# The equal-frequency assumption in the Condon parabola

## Premises and conventions

A non-rotating diatomic molecule of reduced mass $\mu$ has two Born–Oppenheimer potential curves, both taken as harmonic for all values of the bond length $r$. A double prime marks the lower electronic state and a prime the upper one. The minima lie at $r_e''$ and $r_e'$, and the angular frequencies are $\omega''$ and $\omega'$. The transition moment is taken to be independent of $r$, and the strength of the band $(v',v'')$ means its Franck–Condon factor $q_{v',v''}=|\langle v'|v''\rangle|^2$. Reflecting the coordinate reverses the sign of $d=r_e'-r_e''$ and leaves these factors unchanged, so $d$ is taken as positive. The notation is

$$a=v'+\tfrac12,\qquad b=v''+\tfrac12,\qquad S=\frac{\mu\omega''d^2}{2\hbar},\qquad \rho=\frac{\omega'}{\omega''}=1+\varepsilon .$$

The Huang–Rhys factor $S$ is defined with the lower-state frequency, so it stays fixed when $\rho$ is varied. The assumption under examination is $\rho=1$. All other premises are kept.

The classical statements use the Franck–Condon principle in the form that a transition changes neither the position nor the momentum of the nuclei. The lower level is an orbit of energy $\hbar\omega''b$ with uniformly distributed phase. The vibrational energy after the transition, $\hbar\omega'a$, defines a continuous variable $a$ with a probability density $P(a)$ for each $b$. The **Condon locus** is the set of points in the $(b,a)$ plane at which this density diverges. It is the classical counterpart of the positions of strong bands.

## Statement

**1. Equal frequencies.** For $\rho=1$ the locus consists of the points at which a turning point of the lower orbit coincides with one of the upper orbit. Its two branches, $a_\pm^{(0)}=(\sqrt b\pm\sqrt S)^2$, form the Condon parabola

$$(v'-v'')^2-2S(v'+v''+1)+S^2=0. \tag{1}$$

Its axis is the diagonal $v'=v''$, and at fixed $b$ both branches tend to the diagonal as $S\to0$.

**2. First correction.** For any $\rho$ the turning points coincide on

$$a_\pm=\rho\left(\sqrt b\pm\sqrt S\right)^2=a_\pm^{(0)}+\varepsilon\,a_\pm^{(0)}. \tag{2}$$

This is again a parabola, with its axis parallel to the line $a=\rho b$. The midpoint between the branches moves by $\varepsilon(b+S)$. Measured against the half-separation $2\sqrt{Sb}$ of the uncorrected branches, this shift has the magnitude $\eta\,(1+S/b)$, where

$$\eta=\frac{|\varepsilon|}{2}\sqrt{\frac bS}. \tag{3}$$

At a given frequency mismatch, $\eta$ grows as $1/d$ when the displacement is reduced.

**3. A third branch.** For $\rho\ne1$ the locus also contains the half-line

$$a_*=\frac b\rho+\frac{\rho S}{1-\rho^2},\qquad b>b_c=\frac{\rho^4S}{(1-\rho^2)^2}, \tag{4}$$

which leaves the parabola (2) tangentially at $b=b_c$. For $b>b_c$ a fraction

$$f=\frac2\pi\arccos\left[\left(\frac{b_c}{b}\right)^{1/4}\right] \tag{5}$$

of the classical probability lies outside the interval between $a_-$ and $a_+$. As $S\to0$ at fixed $\rho\ne1$, the locus tends to the two lines $a=\rho b$ and $a=b/\rho$ instead of the diagonal.

**4. Quantum band strengths.** The mean and variance of $a$ in the progression from a level $v''$, weighted with $q_{v',v''}$, are

$$\langle a\rangle=b+\rho S+\frac{\varepsilon^2}{2\rho}\,b,\qquad \sigma^2=2\rho^2Sb+\frac18\left(\rho-\frac1\rho\right)^2\left(b^2+\frac34\right). \tag{6}$$

At fixed $v=v''$, with $S$ and $\varepsilon$ counted as small quantities of the same order, the bands two steps from the diagonal have the leading strengths

$$q_{v+2,v}\simeq\frac{(v+1)(v+2)}{16}\,(2S+\varepsilon)^2,\qquad q_{v-2,v}\simeq\frac{v(v-1)}{16}\,(2S-\varepsilon)^2. \tag{7}$$

**5. Size.** Take a model B–X system with the masses of SiN, an assumed lower-state wavenumber of 1150 cm⁻¹, an assumed frequency ratio $\rho$ = 0.9 and an assumed small displacement $d$ = 0.01 Å. In this model $\eta$ rises from 0.280 at $v''=0$ to 1.28 at $v''=10$, and the third branch is present for every lower level.

## Where the assumption enters

Measure lengths in units of $\ell=\sqrt{\hbar/\mu\omega''}$, momenta in units of $\hbar/\ell$ and energies in units of $\hbar\omega''$. Put $x=(r-r_e'')/\ell$ and $\delta=d/\ell=\sqrt{2S}$. The vibrational energies before and after the transition, each counted from the minimum of its own curve, are

$$b=\tfrac12p^2+\tfrac12x^2,\qquad \rho a=\tfrac12p^2+\tfrac12\rho^2(x-\delta)^2 .$$

The same $x$ and $p$ stand in both expressions. Subtraction removes the kinetic energy:

$$\rho a=b+W(x),\qquad W(x)=\tfrac12(\rho^2-1)x^2-\rho^2\delta\,x+\rho^2S. \tag{8}$$

Here $W$ is the difference between the two potentials, without the electronic energy gap. On the lower orbit $x=\sqrt{2b}\cos\theta$ and $p=-\sqrt{2b}\sin\theta$, so that

$$a(\theta)=\rho\left(\sqrt b\cos\theta-\sqrt S\right)^2+\frac b\rho\sin^2\theta. \tag{9}$$

This function is even in $\theta$, and it suffices to take $\theta$ uniform between $0$ and $\pi$. Changing the variable from $\theta$ to $a$ gives

$$P(a)=\frac1\pi\sum_j\left|\frac{da}{d\theta}\right|_{\theta_j}^{-1},$$

where the sum runs over the phases $\theta_j$ at which (9) takes the value $a$. The density therefore diverges where $da/d\theta$ vanishes. Since $dx/d\theta=p$, equation (8) gives this derivative as a product:

$$\frac{da}{d\theta}=\frac p\rho\,\frac{dW}{dx}=2\sin\theta\left[\rho\sqrt{Sb}+\left(\frac1\rho-\rho\right)b\cos\theta\right]. \tag{10}$$

The first factor vanishes when $p=0$. The momentum is unchanged in the transition, so such a point is a turning point of both orbits. The second factor vanishes where the two potential curves have the same slope.

Setting $\rho=1$ acts on this derivation in two places.

- It makes the relation between amplitude and quantum number the same in both states. In general the lower amplitude is $\sqrt{2b}$ and the upper one is $\sqrt{2a/\rho}$.
- It cancels the term in $x^2$ in $W$. The slope $dW/dx=-\delta$ is then a nonzero constant, and every zero of (10) is a coincidence of turning points.

With $\rho=1$, equation (9) becomes $a=b+S-2\sqrt{Sb}\cos\theta$. Eliminating $\theta$ from (10) gives

$$P(a)=\frac{1}{\pi\sqrt{4Sb-(a-b-S)^2}}$$

between the two branches $a_\pm^{(0)}=b+S\pm2\sqrt{Sb}$, and zero outside them. The radicand vanishes when

$$(a-b)^2-2S(a+b)+S^2=0,$$

which is (1), because $a-b=v'-v''$ and $a+b=v'+v''+1$. This equation gives $a+b$ as an even quadratic function of $a-b$, so the curve is a parabola whose axis is the diagonal. The distances $a_\pm^{(0)}-b=S\pm2\sqrt{Sb}$ tend to zero with $S$. This proves statement 1.

## The shifted parabola

For arbitrary $\rho$, the turning points are $\theta=\pi$ and $\theta=0$. Inserting them in (9) gives $a_+$ and $a_-$ of (2), respectively. The result is linear in $\rho$, so the correction $\varepsilon a_\pm^{(0)}$ is followed by no terms of higher order. The quantity $a/\rho$ now obeys the equation that $a$ obeyed before:

$$\left(\frac a\rho-b\right)^2-2S\left(\frac a\rho+b\right)+S^2=0 .$$

The new curve is the old parabola stretched by the factor $\rho$ along the $a$ axis. Its quadratic part is a perfect square that vanishes along $a=\rho b$, and this line gives the direction of its axis. The angle between that direction and the $b$ axis is $\arctan\rho=\pi/4+\varepsilon/2+O(\varepsilon^2)$.

At fixed $b$ the midpoint of the two branches moves from $b+S$ to $\rho(b+S)$. The magnitude of this shift divided by $2\sqrt{Sb}$ is $\eta(1+S/b)$, which proves statement 2.

Expanding (9) in $\varepsilon$ gives

$$a(\theta)=b+\rho S-2\rho\sqrt{Sb}\cos\theta+\varepsilon b\cos2\theta+O(\varepsilon^2). \tag{11}$$

The displacement produces the first harmonic of the orbital phase, and the frequency mismatch produces the second. To leading order in $\varepsilon$ the ratio of their amplitudes is $\eta$. The second harmonic contributes $+\varepsilon b$ at both turning points and $-\varepsilon b$ at the middle of the orbit. It therefore deforms the distribution, and the shift of the parabola is not a shift of $P(a)$ as a whole.

## The third branch

For $\rho\neq1$ the difference potential (8) is stationary at

$$x_*=-\frac{\rho^2\delta}{1-\rho^2}.$$

The lower orbit passes through this point with nonzero momentum if $\sqrt{2b}>|x_*|$. This is the condition $b>x_*^2/2=b_c$ in (4). Completing the square in (8) gives

$$a=a_*-\frac{1-\rho^2}{2\rho}\,(x-x_*)^2, \tag{12}$$

with $a_*$ as in (4). At $x=x_*$ the second factor of (10) vanishes, so $P$ diverges at $a_*$ although neither orbit has a turning point there.

Take first $\rho<1$. Then $x_*=-\sqrt{2b_c}$, and the turning point nearer to it is $x=-\sqrt{2b}$, which belongs to $a_+$. Equation (12) at the two turning points gives

$$a_*-a_\pm=\frac{1-\rho^2}{\rho}\left(\sqrt b\mp\sqrt{b_c}\right)^2. \tag{13}$$

The difference $a_*-a_+$ has a double zero at $b=b_c$, so the line touches the parabola there. For $b>b_c$ the order is $a_-<a_+<a_*$. The upper edge of the classical distribution is then the third branch, and $a_+$ is a singularity inside the distribution. For $\rho>1$ the point $x_*$ is positive, equation (13) holds with $a_+$ and $a_-$ interchanged, and the third branch is the lower edge.

By (12), a point of the orbit gives a value of $a$ outside the interval between $a_-$ and $a_+$ when it is closer to $x_*$ than the nearer turning point is. For $\rho<1$ this means

$$-\sqrt{2b}<x<\sqrt{2b}-2\sqrt{2b_c},\qquad\text{that is,}\qquad -1<\cos\theta<1-2\sqrt{b_c/b}.$$

These phases make up the fraction $\pi^{-1}\arccos\left(2\sqrt{b_c/b}-1\right)$ of the orbit. The identity $\cos2\phi=2\cos^2\phi-1$ turns this into (5). The case $\rho>1$ is the mirror image and gives the same fraction. According to (5), more than half of the probability lies outside the two turning-point branches once $b>4b_c$.

In terms of the parameter (3), the condition $b>b_c$ reads

$$\eta>\frac{\rho^2}{2(1+\rho)},$$

and the right side tends to $1/4$ as $\varepsilon\to0$. At fixed $S$ and $b$, a sufficiently small mismatch thus leaves (2) as the whole locus. In the other order of limits, $S\to0$ at fixed $\rho\ne1$, the threshold $b_c$ tends to zero. Both branches (2) then tend to $\rho b$, while $a_*$ tends to $b/\rho$. This completes the proof of statement 3.

## Quantum band strengths

### Moments

In the reduced units the two vibrational Hamiltonians are related by $H'=H''+W$, and their eigenvalues are $\rho a$ and $b$. Completeness of the upper eigenstates gives

$$\sum_{v'}q_{v',v''}\,(\rho a)^k=\langle v''|H'^{\,k}|v''\rangle .$$

The state $|v''\rangle$ is an eigenstate of $H''$, so that $(H'-\langle H'\rangle)|v''\rangle=(W-\langle W\rangle)|v''\rangle$. Hence $\rho\langle a\rangle=b+\langle W\rangle$, and $\rho^2\sigma^2$ equals the variance of $W$ in that state. The oscillator expectation values are

$$\langle x\rangle=\langle x^3\rangle=0,\qquad\langle x^2\rangle=b,\qquad\langle x^4\rangle=\tfrac32\left(b^2+\tfrac14\right).$$

The linear and quadratic terms of $W$ are uncorrelated because the odd moments vanish. It follows that

$$\rho\langle a\rangle=\tfrac12(\rho^2+1)\,b+\rho^2S,\qquad \rho^2\sigma^2=\rho^4\delta^2b+\tfrac14(\rho^2-1)^2\left(\tfrac12b^2+\tfrac38\right).$$

With $\delta^2=2S$ and $\rho^2+1=2\rho+\varepsilon^2$, these are the formulas (6). The classical orbit has $\langle x^2\rangle=b$ and $\langle x^4\rangle=\tfrac32b^2$. It gives the same mean, and the same variance without the term $\tfrac34$.

To first order the mean changes by $\varepsilon S$, whereas the midpoint of the parabola changes by $\varepsilon(b+S)$. The term $\varepsilon b$ is missing from the mean because the second harmonic in (11) averages to zero.

The moments also bound the strength of the diagonal band. Every other band has $(v'-v'')^2\ge1$, so

$$1-q_{v'',v''}\le M=\sigma^2+(\langle a\rangle-b)^2. \tag{14}$$

If $M<\tfrac12$, the diagonal band carries more than half of the total strength and is the strongest of its progression, wherever the classical branches lie.

### Individual bands

Let $\varphi_n(x)$ be the normalised eigenfunctions of $H''$. Those of $H'$ are $\psi_n(x)=\rho^{1/4}\varphi_n\big(\sqrt\rho\,(x-\delta)\big)$. In terms of the Hermite polynomials $H_n$, the Franck–Condon factors are

$$q_{n,v}=\frac{\sqrt\rho}{\pi\,2^{n+v}\,n!\,v!}\left[\int_{-\infty}^{\infty}H_n\big(\sqrt\rho\,(x-\delta)\big)\,H_v(x)\,e^{-[\rho(x-\delta)^2+x^2]/2}\,dx\right]^2. \tag{15}$$

To obtain their leading terms, expand $\psi_n$ through first order in $\varepsilon$ and second order in $\delta$:

$$\psi_n\simeq\left[1-\delta\,\partial_x+\tfrac12\delta^2\partial_x^2+\tfrac12\varepsilon\left(x\,\partial_x+\tfrac12\right)\right]\varphi_n .$$

Introduce the ladder operators through $x=(\hat c+\hat c^\dagger)/\sqrt2$ and $\partial_x=(\hat c-\hat c^\dagger)/\sqrt2$. Then

$$\psi_n\simeq\left[1-\sqrt S\,(\hat c-\hat c^\dagger)+\tfrac12S\,(\hat c-\hat c^\dagger)^2+\tfrac14\varepsilon\,(\hat c^2-\hat c^{\dagger2})\right]\varphi_n .$$

Projection on $\varphi_v$ gives $q_{v+1,v}\simeq S(v+1)$, $q_{v-1,v}\simeq Sv$ and $q_{v,v}\simeq1-2Sb$. None of these leading terms contains $\varepsilon$.

For $n=v+2$ the overlap comes from $\hat c^2$ and equals $(S/2+\varepsilon/4)\sqrt{(v+1)(v+2)}$. For $n=v-2$ it comes from $\hat c^{\dagger2}$ and equals $(S/2-\varepsilon/4)\sqrt{v(v-1)}$. Terms odd in $\delta$ reverse the parity and do not contribute to these two overlaps, so the omitted terms are of order $S^2$, $\varepsilon S$ and $\varepsilon^2$. Squaring gives (7) and completes the proof of statement 4.

In leading order, dropping the assumption therefore multiplies the bands $v'=v''\pm2$ by $(1\pm\varepsilon/2S)^2$. For these bands the mismatch has to be compared with $2S$, which is proportional to $d^2$.

## Size of the correction in a model of the SiN B–X system

The masses are 28 amu for Si and 14 amu for N, which give $\mu$ = 9.33 amu. The lower state X has the assumed wavenumber of 1150 cm⁻¹. The assumed ratio $\rho$ = 0.9 puts that of the upper state B at 1035 cm⁻¹, and the assumed displacement is 0.01 Å. All the numbers below belong to this model and are not data for the molecule.

These parameters give $\ell$ = 0.0560 Å, $S$ = 0.0159 and $\varepsilon$ = −0.10. The axis of the parabola turns by 3.01 degrees towards the $v''$ axis. The threshold in (4) is $b_c$ = 0.289. It is below the zero-point value $b=\tfrac12$, so every lower level has a third branch.

The table lists the branches as distances from the diagonal, $a-b=v'-v''$, together with $\eta$ from (3) and $f$ from (5).

| $v''$ | $a_-^{(0)}-b$ | $a_+^{(0)}-b$ | $a_--b$ | $a_+-b$ | $a_*-b$ | $\eta$ | $f$ |
|---|---|---|---|---|---|---|---|
| 0 | -0.16 | 0.19 | -0.20 | 0.12 | 0.13 | 0.28 | 0.33 |
| 1 | -0.29 | 0.32 | -0.41 | 0.14 | 0.24 | 0.49 | 0.54 |
| 3 | -0.46 | 0.49 | -0.76 | 0.09 | 0.46 | 0.74 | 0.64 |
| 6 | -0.63 | 0.66 | -1.21 | -0.06 | 0.80 | 1.01 | 0.70 |
| 10 | -0.80 | 0.83 | -1.77 | -0.30 | 1.24 | 1.28 | 0.73 |

From $v''=1$ onward $b$ exceeds $4b_c$, and more than half of the classical probability lies outside the two turning-point branches. By (2), the branch $a_+$ crosses the diagonal at $b=\rho S/(1-\sqrt\rho)^2$ = 5.44. From $v''=5$ onward both turning-point branches lie below the diagonal, and the part of the locus above it is the third branch.

The plot below shows the distance of each branch from the diagonal as a continuous function of $v''$ at $S$ = 0.0159, with $a_\pm^{(0)}$ for equal frequencies and $a_\pm$ and $a_*$ for $\rho$ = 0.9. The equal-frequency branches open almost symmetrically about the diagonal, whereas the mismatch bends both turning-point branches downward, so that $a_+-b$ passes through zero at $v''$ = 4.94. The third branch $a_*$ lies just above $a_+$ at $v''=0$ and rises linearly away from it.

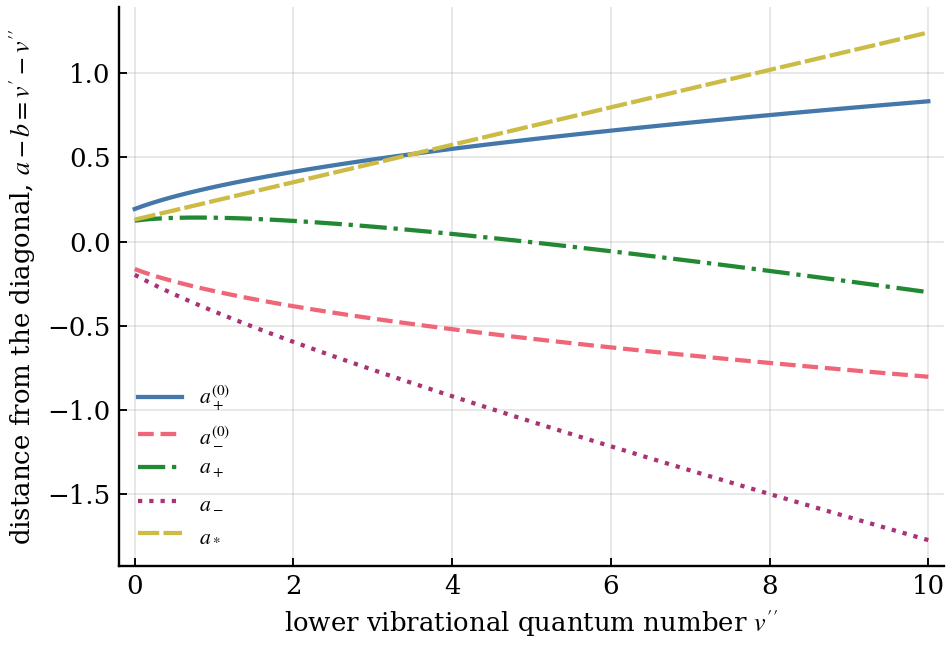

At $v''=10$ the midpoint of the parabola moves down by 1.05 in $v'$, which exceeds the uncorrected half-separation of 0.818. The mean of $v'-v''$ from (6) changes from 0.0159 to 0.0727, and the standard deviation grows from 0.578 to 0.943. Evaluating (15) for this level gives the following factors $q_{v',10}$.

| $v'$ | 8 | 9 | 10 | 11 | 12 |
|---|---|---|---|---|---|
| $\rho$ = 1 | 0.0052 | 0.1355 | 0.7052 | 0.1466 | 0.0074 |
| $\rho$ = 0.9 | 0.0753 | 0.0581 | 0.6145 | 0.2025 | 0.0264 |

The band $v'=8$ gains strength, and the lower branch has moved to $v'$ = 8.23. The bands $v'=11$ and $v'=12$ gain as well, although both turning-point branches have moved away from them. They lie on the side of the third branch, at $v'$ = 11.24. The diagonal band loses strength but remains the strongest.

For the low levels the bound (14) applies. The quantity $M$ increases with $b$ and equals 0.410 at $v''=6$, so the diagonal band is the strongest in every progression from $v''=0$ to $v''=6$. Among the weak bands, (7) predicts that the mismatch multiplies $q_{2,0}$ by 4.58 and $q_{0,2}$ by 17.1. The full integral (15) gives the factors 5.33 and 17.7.

At the assumed displacement, keeping $\eta$ below one tenth up to $v''=10$ would require $|\varepsilon|<\tfrac15\sqrt{S/b}$ = 0.0078. At the assumed frequency ratio, keeping the third branch out of all levels up to $v''=10$ would require $d>\ell\sqrt{2b}\,(1-\rho^2)/\rho^2$ = 0.060 Å, which is 6.0 times the displacement of the model.